Appendix: Cohesive strength and work of separation of silicon from critical stresses of nanometre cracks

1. Readings

A silicon body holds a straight through-crack of half-length a and is pulled by a remote tensile stress σ normal to the crack plane. An atomistic calculation returns the stress at which the crack begins to advance. The following readings are made for this exercise and rounded as such output would be.

Crack 1: a₁ = 1 nm, σ₁ = 11.7 ± 0.05 GPa
Crack 2: a₂ = 10 nm, σ₂ = 3.97 ± 0.02 GPa
Crack 3: a₃ = 3 nm, σ₃ = 7.10 ± 0.04 GPa

The ± values are independent standard uncertainties. The half-lengths are set by construction and carry no error. Cracks 1 and 2 serve to infer two parameters: the cohesive stress σ_Y, which stands for the ideal strength of the bonds ahead of the tip, and the opening δ_c at which these bonds let go. Crack 3 is kept for a check.

2. Model

The body is infinite, linear elastic, isotropic and in plane strain, with E′ = E/(1 − ν²). Ahead of each tip lies a cohesive strip of length s, in which the faces attract each other with the constant stress σ_Y > σ. The traction vanishes once the opening exceeds δ_c. The crack advances when the opening δ at |x| = a reaches δ_c, so the work of separation per unit area is Γ = σ_Y δ_c.

Treat crack and strips together as a crack of half-length c = a + s. Opening line forces P per unit thickness at x = ±u on its faces give each tip the stress intensity 2P √(c/π)/√(c² − u²). Integrating the closing stress over a < u < c and adding the remote load gives

K(c) = σ √(πc) − 2σ_Y √(c/π) arccos(a/c).   (1)

The stress at the end of the strip is finite if K(c) = 0. With x = πσ/(2σ_Y) this means

a/(a + s) = cos x.   (2)

The opening follows from Castigliano's theorem. The energy release at the two tips is 2K²/E′ per unit growth of the half-length, and test forces P at x = ±a do work on two equal openings. Hence

δ = (2/E′) ∫ K(c′) (∂K/∂P) dc′, taken from a to c,

with ∂K/∂P = 2 √(c′/π)/√(c′² − a²). The substitution c′ = a sec θ turns this into

δ = (8σ_Y a/(πE′)) ∫ (x − θ) sec²θ dθ, taken from 0 to x.

Integration by parts leaves the integral of tan θ, so that

δ = (8σ_Y a/(πE′)) ln sec x.   (3)

For small x, both sec x − 1 and ln sec x tend to x²/2. With K = σ √(πa) now denoting the applied stress intensity, (2) and (3) become s = πK²/(8σ_Y²) and δ = K²/(E′σ_Y).

3. Elastic modulus

The cubic crystal is replaced by an isotropic medium with the Hill average of its elastic constants. The compiled values (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. The bulk modulus is B = (C₁₁ + 2C₁₂)/3. The Voigt and Reuss shear moduli are

G_V = (C₁₁ − C₁₂ + 3C₄₄)/5,
G_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)],

and G is their mean. Then

E′ = 4G(3B + G)/(3B + 4G) = 171 GPa.

Half the difference between the values of E′ obtained with G_V and with G_R is 2.9 GPa. It is taken as the standard uncertainty of E′, independent of the readings.

4. Inversion

At the critical stress, (3) holds with δ = δ_c for every crack. The product

Λ = a ln sec x = πE′δ_c/(8σ_Y)   (4)

is therefore common to all of them. Equating it for cracks 1 and 2 eliminates δ_c and E′:

a₁ ln sec x₁ = a₂ ln sec(ρx₁), with ρ = σ₂/σ₁.   (5)

To see when (5) has a solution, define the logarithmic slope

g(x) = d ln(ln sec x)/d ln x = x tan x/ln sec x.

Its reciprocal is the integral of tan(xv)/tan x over v from 0 to 1. The logarithmic slope of tan y is 2y/sin 2y, which rises with y on 0 < y < π/2. The integrand therefore falls as x grows, and g rises from its limit 2 at x = 0. Consequently ln sec x₁/ln sec(ρx₁) rises steadily from 1/ρ² to infinity as x₁ runs from 0 to π/2. A solution exists if a₂σ₂² > a₁σ₁², and it is then unique.

The readings meet this condition: the square-root law σ ∝ a^(−1/2), scaled from crack 2, would put σ₁ at 12.6 GPa, above the reading. This shortfall carries the information on σ_Y.

Solving (5) numerically gives x₁ = 0.891, and x₂ = ρx₁ = 0.302. Then

σ_Y = πσ₁/(2x₁) = 20.6 GPa,
δ_c = 8σ_YΛ/(πE′) = 0.142 nm,
Γ = σ_Yδ_c = 2.94 J/m².

By (2), the strips are 0.590 nm long at crack 1 and 0.475 nm at crack 2.

5. How the errors carry through

Write e₁ and e₂ for the relative errors of σ₁ and σ₂, e_E for that of E′, and gᵢ for g(xᵢ). Since d ln xᵢ = eᵢ − d ln σ_Y, the logarithmic differential of (5) is

g₁(e₁ − d ln σ_Y) = g₂(e₂ − d ln σ_Y).

It follows that

d ln σ_Y = (g₁e₁ − g₂e₂)/(g₁ − g₂).   (6)

From Γ = 8σ_Y²a₁ ln sec x₁/(πE′) one has d ln Γ = (2 − g₁) d ln σ_Y + g₁e₁ − e_E. Inserting (6) gives

d ln Γ = [g₁(2 − g₂)e₁ − g₂(2 − g₁)e₂]/(g₁ − g₂) − e_E,   (7)

and subtracting (6) gives

d ln δ_c = [g₁(1 − g₂)e₁ − g₂(1 − g₁)e₂]/(g₁ − g₂) − e_E.   (8)

Here g₁ = 2.37 and g₂ = 2.03. A relative error in σ₁ thus enters σ_Y multiplied by 6.9. Adding the independent terms in quadrature yields, to first order,

σ_Y = 20.6 ± 0.9 GPa,
δ_c = 0.142 ± 0.008 nm,
Γ = 2.94 ± 0.06 J/m².

The relative uncertainties are 4.2%, 5.4% and 2.0%. The product is better determined than either factor: because g > 2, an error in either stress reading shifts σ_Y and δ_c in opposite directions. The error of E′ does not enter σ_Y.

The choice of crack lengths governs the conditioning. For small x, g = 2 + x²/3 to this order, and (6) gives the relative uncertainty of σ_Y as 6√(e₁² + e₂²)/(x₁² − x₂²), where e₁ and e₂ now denote relative standard uncertainties. By (4), x² tends to 2Λ/a in this range. Lengthening both cracks by a factor n at fixed relative reading errors therefore multiplies the uncertainty of σ_Y by n. In the same limit (3) gives Γ = K²/E′, so long cracks still determine Γ while they lose σ_Y.

For finite x, the estimate K²/E′ equals Γ x²/(2 ln sec x). It lies below Γ, since tan t > t implies ln sec x > x²/2. For crack 1 it would give 2.51 J/m².

6. Check on the third crack

Equation (4) requires cos x₃ = (cos x₁)^(a₁/a₃). The predicted critical stress is

σ₃ = 2σ_Yx₃/π = 7.12 GPa.

It differs from the reading by less than the stated ± 0.04 GPa. The third reading is thus consistent with the inferred pair σ_Y and δ_c. Since E′ cancels from this prediction, the check tests the form of (3) and leaves the value of E′ untested.

The critical stress follows the square-root law for long cracks and bends away below it towards σ_Y as the crack shortens; the curve fixed by cracks 1 and 2 also meets the reading for crack 3. Plotted against the half-length a are the stress from (4) and its long-crack limit K² = E′Γ, with σ_Y = 20.6 GPa, δ_c = 0.142 nm and E′ = 171 GPa held fixed.

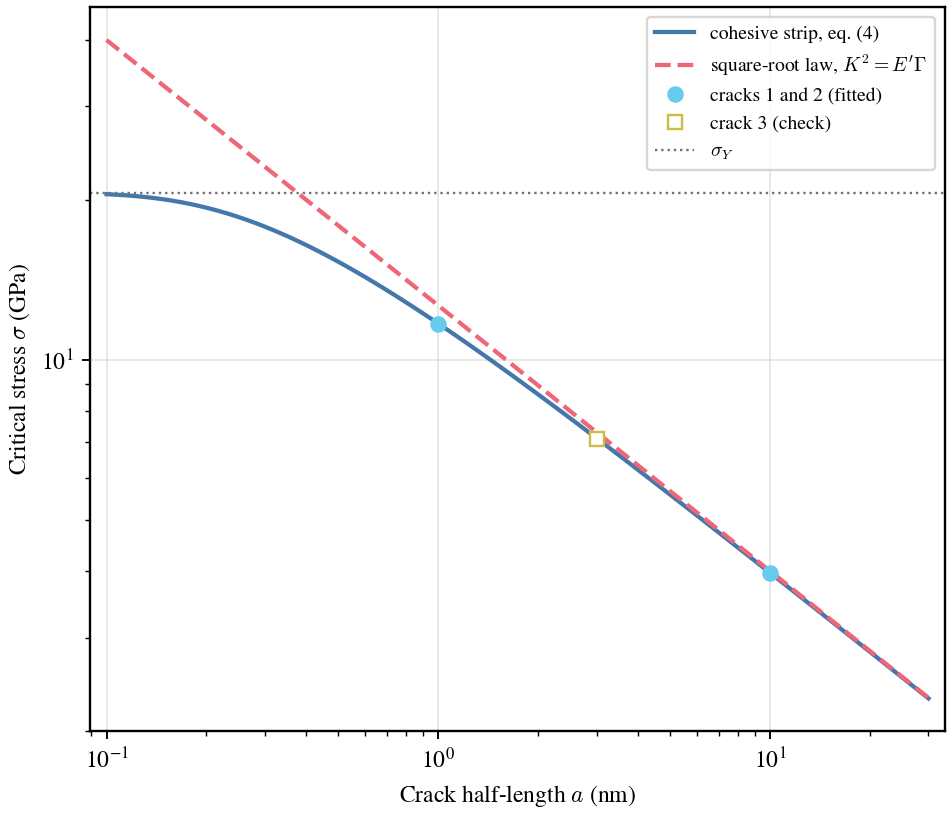

